Cation–π and anion–π binding on the axis of a ring

An ion on the axis of a neutral planar ring interacts with the charge distribution that the ring has on its own, and with the distortion that the ion induces in it. We derive the leading term of each kind. Their dependence on the sign of the ion's charge then gives the conditions under which one ring binds, or attracts, both cations and anions.

1. Premises and conventions

We use SI units, write k = 1/(4πε₀), and denote the elementary charge by e. The derivation rests on five premises.

(P1) The ring is a neutral molecule in vacuum whose nuclei are held fixed in the plane z = 0. It has an n-fold rotation axis with n ≥ 3. This is the z axis, and the origin is the point where it meets the plane.

(P2) The Hamiltonian H₀ of the isolated ring has orthonormal eigenstates |m⟩ with energies Wₘ. The ground state |0⟩ is nondegenerate, so Wₘ > W₀ for m ≠ 0.

(P3) The ion is a point charge q held on the axis at z = R > 0. It has no internal structure and exchanges no electrons with the ring.

(P4) All charges of the ring are confined to a sphere of radius L about the origin, and R > L.

(P5) The coupling between ion and ring is treated by Rayleigh–Schrödinger perturbation theory, and the energy is ordered in powers of 1/R. The working formula keeps the terms through R⁻⁴.

The interaction energy U(R) is the ground-state energy with the ion at R minus its value at infinite separation. The force on the ion is unchanged by the n-fold rotation, so it points along the axis, and its z component is F = −dU/dR. We say that the ion is bound at R when U(R) < 0, and that it is attracted at R when F(R) < 0. The first statement concerns the work needed to remove the ion, the second the slope of the energy at one point.

2. The coupling as a multipole series

Let the electrons and nuclei of the ring have charges eᵢ and positions at distance rᵢ from the origin and polar angle θᵢ, so that zᵢ = rᵢ cos θᵢ. By Coulomb's law and the law of cosines, the operator that couples them to the ion is

V = kq Σᵢ eᵢ (R² − 2R rᵢ cos θᵢ + rᵢ²)^(−1/2).   (1)

The generating function of the Legendre polynomials Pₗ is

(1 − 2tu + t²)^(−1/2) = Σₗ tˡ Pₗ(u),   l = 0, 1, 2, …   (2)

Since |Pₗ(u)| ≤ 1 for −1 ≤ u ≤ 1, the series converges absolutely for |t| < 1. We take t = rᵢ/R, which is below 1 by (P4), and u = cos θᵢ. Exchanging the sums over i and l gives

V = kq Σₗ Qₗ/Rˡ⁺¹,   Qₗ = Σᵢ eᵢ rᵢˡ Pₗ(cos θᵢ).   (3)

With P₀ = 1, P₁ = u and P₂ = (3u² − 1)/2, the first three multipole operators are

Q₀ = Σᵢ eᵢ,   Q₁ = Σᵢ eᵢ zᵢ,   Q₂ = ½ Σᵢ eᵢ (3zᵢ² − rᵢ²).   (4)

The total charge Q₀ is zero by (P1), so the series for V starts at l = 1. The operator Q₁ is the z component of the dipole moment. The ground-state expectation value of Q₂ defines the quadrupole moment,

Θ ≡ Θ_zz = ⟨0|Q₂|0⟩.

The factor ½ in Q₂ is part of our convention: Θ is the zz component of the traceless tensor with this normalisation.

3. The mirror selection rule

Let σ be the operator that reverses the z coordinate of every electron. The nuclei lie in the plane z = 0, so σ commutes with H₀. Because σ² = 1, the eigenstates can be chosen to satisfy σ|m⟩ = pₘ|m⟩ with parity pₘ = ±1. The ground state, being nondegenerate, has a definite parity without any choice.

The reflection turns cos θᵢ into −cos θᵢ, and Pₗ(−u) = (−1)ˡ Pₗ(u). The nuclear part of Qₗ is a constant, which is zero for odd l because Pₗ(0) = 0 for odd l. Hence σQₗσ = (−1)ˡ Qₗ. Taking the matrix element of this relation between two eigenstates gives

pₘ pₘ′ ⟨m|Qₗ|m′⟩ = (−1)ˡ ⟨m|Qₗ|m′⟩.   (5)

A matrix element of even l therefore vanishes between states of opposite parity, and one of odd l vanishes between states of the same parity.

4. First order: the electrostatic energy

The first-order energy is U₁ = ⟨0|V|0⟩. By Eq. (5), the expectation value of every Qₗ with odd l is zero, which removes the dipole term in R⁻² and the octupole term in R⁻⁴. What remains is

U₁ = kqΘ/R³ + kqΦ/R⁵ + O(R⁻⁷),   (6)

where Φ = ⟨0|Q₄|0⟩ is the axial hexadecapole moment. This is the charge q times the potential of the undistorted ring at the position of the ion, and it is linear in q.

To see what fixes the sign of Θ, write rᵢ² = zᵢ² + ρᵢ², with ρᵢ the distance from the axis. Then

Q₂ = Σᵢ eᵢ (zᵢ² − ρᵢ²/2).

Moving negative charge out of the plane at fixed ρ, as in a π cloud with a lobe on each face, lowers Θ. Moving positive charge outward within the plane lowers it too, whereas moving negative charge outward within the plane raises it. For Θ < 0 the quadrupole potential on the axis is negative, and the leading term of Eq. (6) favours a cation. For Θ > 0 it favours an anion.

5. Second order: the induction energy

For a nondegenerate ground state the second-order energy is

U₂ = −Σₘ |⟨m|V|0⟩|²/(Wₘ − W₀),   (7)

where here and below the sum over m omits the ground state. Every denominator is positive, so U₂ ≤ 0 for either sign of q. We insert Eq. (3) and define the response coefficients

Aₗₗ′ = 2 Σₘ Re[⟨0|Qₗ|m⟩⟨m|Qₗ′|0⟩]/(Wₘ − W₀).   (8)

They are symmetric in l and l′ because the Qₗ are Hermitian. Equation (7) becomes

U₂ = −½ k²q² Σₗ Σₗ′ Aₗₗ′/R^(l+l′+2),   l, l′ ≥ 1.

If l + l′ is odd, one of the two matrix elements in Eq. (8) requires |m⟩ to have the parity of the ground state and the other requires the opposite parity. Each term of the sum then vanishes. In particular A₁₂ = A₂₁ = 0, there is no term in R⁻⁵, and

U₂ = −k²q² A₁₁/(2R⁴) − k²q² (2A₁₃ + A₂₂)/(2R⁶) + O(R⁻⁸).   (9)

The coefficient A₁₁ is the static dipole polarizability along the axis. To show this, place the ring in a uniform field E along z, which adds −Q₁E to H₀. To first order in E the ground state becomes

|0⟩ + E Σₘ |m⟩⟨m|Q₁|0⟩/(Wₘ − W₀).

The expectation value of Q₁ in this state receives one contribution from the bra and an equal one from the ket. The induced dipole moment is therefore

μ = α_zz E,   α_zz = 2 Σₘ |⟨m|Q₁|0⟩|²/(Wₘ − W₀) = A₁₁.   (10)

This sum has no negative term. We take the ring to be polarizable along its axis, meaning that at least one term is nonzero, so that α_zz > 0.

The factor ½ in the leading term of Eq. (9) can also be obtained from a work argument. The field of the ion at the origin has the z component E = −kq/R², since the field of a positive charge on the positive z axis points toward negative z there. The l = 1 term of Eq. (3) is thus −Q₁E, the coupling used above. Holding a dipole moment μ′ requires a field μ′/α_zz, so building the moment up from 0 to μ stores the internal energy ∫(μ′/α_zz) dμ′ = μ²/(2α_zz). Adding the energy of the dipole in the field gives

w(μ) = μ²/(2α_zz) − μE.

This function has its minimum at μ = α_zz E, in agreement with Eq. (10), and the minimum value is

w = ½ α_zz E² − α_zz E² = −½ α_zz E² = −k²q² α_zz/(2R⁴).   (11)

Half of the energy gained by the induced dipole in the field is spent on distorting the ring. Reversing q reverses both E and μ and leaves their product unchanged, which is why the induction energy is even in q.

6. The energy through R⁻⁴

It remains to check that higher orders of perturbation theory add nothing at R⁻³ or R⁻⁴. Each term of order j contains j matrix elements of V, and each of these falls off at least as fast as R⁻². Order j therefore starts no earlier than R^(−2j), which means R⁻⁶ for the third order and R⁻⁸ for the fourth.

The third-order term in R⁻⁶ is itself zero. One part of it contains ⟨0|Q₁|0⟩ = 0 as a factor. The other part is a chain of three matrix elements of Q₁ that leads from the ground state back to the ground state; by Eq. (5) each link must reverse the parity, and three reversals cannot restore it. The third order thus starts no earlier than R⁻⁷. Collecting Eqs. (6), (9) and (10), we have

U = kqΘ/R³ − k²q² α_zz/(2R⁴) + kqΦ/R⁵ + O(R⁻⁶).   (12)

We introduce the polarizability volume α′ = kα_zz = α_zz/(4πε₀) and truncate as specified in (P5). The result is

U(R) = k [qΘ/R³ − α′q²/(2R⁴)].   (13)

In Gaussian or atomic units k = 1 and α′ = α_zz, and Eq. (13) reads U = qΘ_zz/R³ − α_zz q²/(2R⁴). It holds under premises (P1) to (P5). By Eqs. (6) and (9) and the count of higher orders, the first term omitted from the part odd in q is of order R⁻⁵, and the first omitted from the even part is of order R⁻⁶. Each is two powers of 1/R beyond the term that is kept.

The two terms of Eq. (13) can be separated by comparing ions of opposite charge at the same distance:

½ [U(q) − U(−q)] = kqΘ/R³,
½ [U(q) + U(−q)] = −kα′q²/(2R⁴).   (14)

The difference between the two energies is set by the quadrupole moment and does not contain the polarizability. Their mean is set by the polarizability and is negative whatever the quadrupole moment.

7. When both signs of charge are bound

If Θ = 0, Eq. (13) gives the same negative energy to the charges q and −q, and both are bound and attracted at every R. For Θ ≠ 0 we call the ion with qΘ < 0 the favoured ion and the ion with qΘ > 0 the disfavoured ion, and give both the same |q|. Define the length

R₀ = α′|q|/(2|Θ|).

The magnitude of the induction term in Eq. (13), divided by that of the electrostatic term, is R₀/R. The energies of the favoured and disfavoured ions are

U_f = −k|qΘ| (R + R₀)/R⁴,
U_d = +k|qΘ| (R − R₀)/R⁴.   (15)

The favoured ion is bound at every R. The disfavoured ion is bound for R < R₀ and has positive energy for R > R₀. Within Eq. (13), the necessary and sufficient condition for the ring to bind both the cation and the anion at the distance R is therefore

|Θ| < α′|q|/(2R).   (16)

Premise (P4) requires R > L, so distances that satisfy this condition lie within the range of the derivation when R₀ > L, and there are none when R₀ ≤ L.

The same condition can be read as one on the charge. At fixed R, Eq. (13) factorises as

U = −kα′ q (q − q*)/(2R⁴),   q* = 2RΘ/α′.

This is a parabola in q that opens downward, with zeros at 0 and q*. Charges strictly between the two zeros have positive energy, and charges outside the closed interval between them are bound. Condition (16) is the statement |q| > |q*|.

8. When both signs of charge are attracted

Differentiating Eq. (13) gives the force F = k [3qΘ/R⁴ − 2α′q²/R⁵]. For the two ions this is

F_f = −k|qΘ| (3R + 4R₀)/R⁵,
F_d = +k|qΘ| (3R − 4R₀)/R⁵.   (17)

The favoured ion is attracted at every R. The force on the disfavoured ion changes sign at

R_b = 4R₀/3 = 2α′|q|/(3|Θ|),

and points toward the ring for R < R_b and away from it for R > R_b. The ring thus attracts both ions at the distance R when

|Θ| < 2α′|q|/(3R).   (18)

The bound in (18) is 4/3 times that in (16), because differentiation multiplies the induction term by 4 and the electrostatic term by 3. Binding of both ions at R implies attraction of both at R, but the converse fails: for R₀ < R < R_b the disfavoured ion is pulled toward the ring while its energy is positive.

Since U_d rises with R below R_b and falls above it, R_b is the position of a maximum. Inserting R_b − R₀ = R_b/4 into Eq. (15) gives its height,

U_b = k|qΘ|/(4R_b³) = 27kΘ⁴/(32α′³q²).   (19)

When R_b > L, a disfavoured ion that comes in along the axis from infinity meets this barrier before it reaches any distance at which it is bound.

Neither curve in Eq. (15) has a minimum, so Eq. (13) does not fix an equilibrium distance. Suppose, as an additional premise, that a hard wall keeps both ions at R ≥ R_c, with R_c > L. The favoured ion then has its lowest energy at the wall. For the disfavoured ion there are three cases.

(a) If R_c < R₀, its lowest energy is at the wall and is negative.

(b) If R₀ < R_c < R_b, the wall is a local minimum of positive energy, separated from infinity by a barrier of height U_b − U_d(R_c).

(c) If R_c > R_b, the energy falls steadily from the wall to infinity, and there is no minimum at finite distance.

9. A ring of finite radius

The effect of the truncation in (P5) can be computed for a classical model in which both energies have a closed form. Place n charges −δ at equal spacing on a circle of radius a, and n charges +δ at equal spacing on a circle of radius b > a, both circles lying in the plane z = 0 and centred on the origin. For this model L = b. With P₂(0) = −1/2 and P₄(0) = 3/8, Eq. (3) gives

Θ = −nδ (b² − a²)/2,   Φ = 3nδ (b⁴ − a⁴)/8.   (20)

All charges on one circle are equally far from the ion, so the electrostatic energy is

U_es = kqnδ [(R² + b²)^(−1/2) − (R² + a²)^(−1/2)].

The bracket equals −½ ∫(R² + s)^(−3/2) ds, taken from s = a² to s = b². Extracting R⁻³ from the integrand and using Eq. (20), we obtain U_es = (kqΘ/R³) f, with

f = [1/(b² − a²)] ∫(1 + s/R²)^(−3/2) ds
  = 2R³ [(R² + a²)^(−1/2) − (R² + b²)^(−1/2)]/(b² − a²).   (21)

The factor f is the mean of a function that lies between 0 and 1, so 0 < f < 1. In this model the quadrupole term has the sign of the full electrostatic energy and exceeds it in magnitude. Expanding the integrand gives f = 1 − 3(a² + b²)/(4R²) + O(R⁻⁴), and the second term is Φ/(ΘR²), as Eq. (6) requires.

To include induction, give each of the n sites on the inner circle an isotropic polarizability α_zz/n, and let its induced dipole couple to the applied field alone, not to the other sites or to the ring charges. The axial polarizability of the whole ring is then α_zz. The field of the ion has the magnitude k|q|/(R² + a²) at each site. Applying the minimisation that led to Eq. (11) to every site and adding the results gives

U_ind = −kα′q²/[2(R² + a²)²] = −[kα′q²/(2R⁴)] g,   g = (1 + a²/R²)⁻².   (22)

The total energy of the model is

U = k [f qΘ/R³ − g α′q²/(2R⁴)].   (23)

Neither f nor g depends on q, so the split into an odd and an even term survives. The condition for binding both ions becomes f|Θ| < gα′|q|/(2R), which reduces to (16) as f and g tend to 1 for R much larger than b.

10. Numerical illustration: a model of Na⁺ on benzene

We represent Na⁺ by a point charge q = +e and benzene by a ring with n = 6. The ring has an assumed quadrupole moment given by Θ/e = −2 Å² and an assumed polarizability volume α′ = 7 Å³. For Eq. (23) we also take the assumed radii a = 1.4 Å and b = 2.5 Å, standing for the carbon and hydrogen positions. All the results below belong to this model. Equation (20) fixes the site charges at δ = 0.155 e.

The ion is placed at R = 4 Å, which is greater than b and so satisfies (P4). For comparison we put a point anion with q = −e at the same position. With ke² = 14.4 eV Å, and with f = 0.715 and g = 0.794 from Eqs. (21) and (22), the energies in eV are as follows.

Quantity | Two-term formula, Eq. (13) | Finite ring, Eq. (23)
Electrostatic energy of the cation | −0.450 | −0.322
Induction energy of either ion | −0.197 | −0.156
Total for the cation | −0.647 | −0.478
Total for the anion | 0.253 | 0.166

In both columns the cation is bound and the anion is not. The finite ring binds the cation with 74 per cent of the energy given by the two-term formula. In Eq. (13), induction supplies the fraction R₀/(R + R₀) = 0.304 of the cation's binding energy. The forces from Eq. (17) are −0.534 eV/Å on the cation, toward the ring, and +0.141 eV/Å on the anion, away from it.

At this distance and polarizability, condition (16) for binding both ions requires |Θ|/e < 0.875 Å², and condition (18) for attracting both requires |Θ|/e < 1.17 Å². The assumed quadrupole moment exceeds both bounds. The corresponding lengths are R₀ = 1.75 Å and R_b = 2.33 Å, both smaller than b. According to Eq. (13), therefore, the model ring binds and attracts Na⁺ at every distance allowed by (P4), while at each of those distances the singly charged anion has positive energy and is repelled.

The distance R is varied in the figure, which compares the two-term energy of Eq. (13) with the finite-ring energy of Eq. (23) for q = ±e, at fixed Θ/e = −2 Å², α′ = 7 Å³, a = 1.4 Å and b = 2.5 Å. Both formulas bind the cation and leave the anion unbound over the range shown, but the two-term formula overestimates the magnitude of each energy, increasingly so as R approaches b. For the finite ring the anion's energy passes through a shallow maximum near R = 3.1 Å, inside which the anion is attracted although it is not bound.

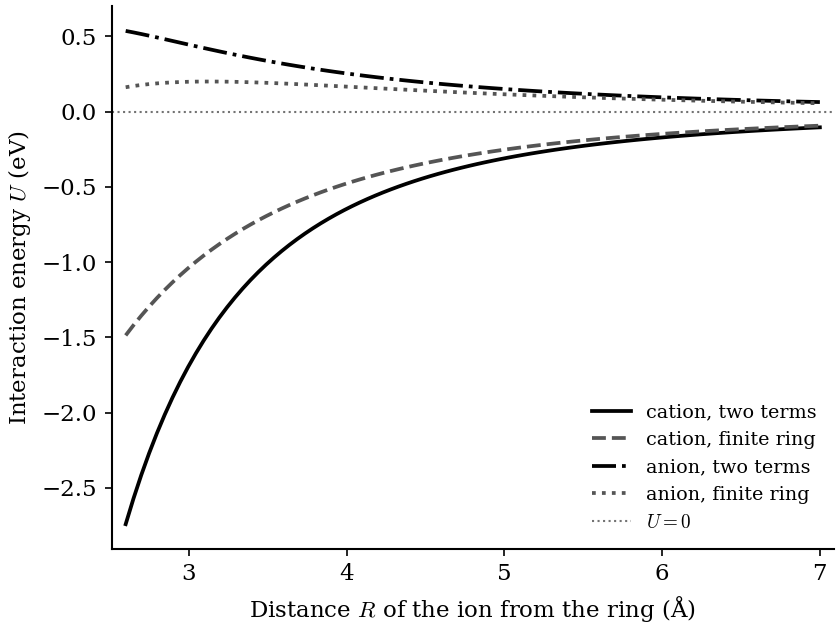

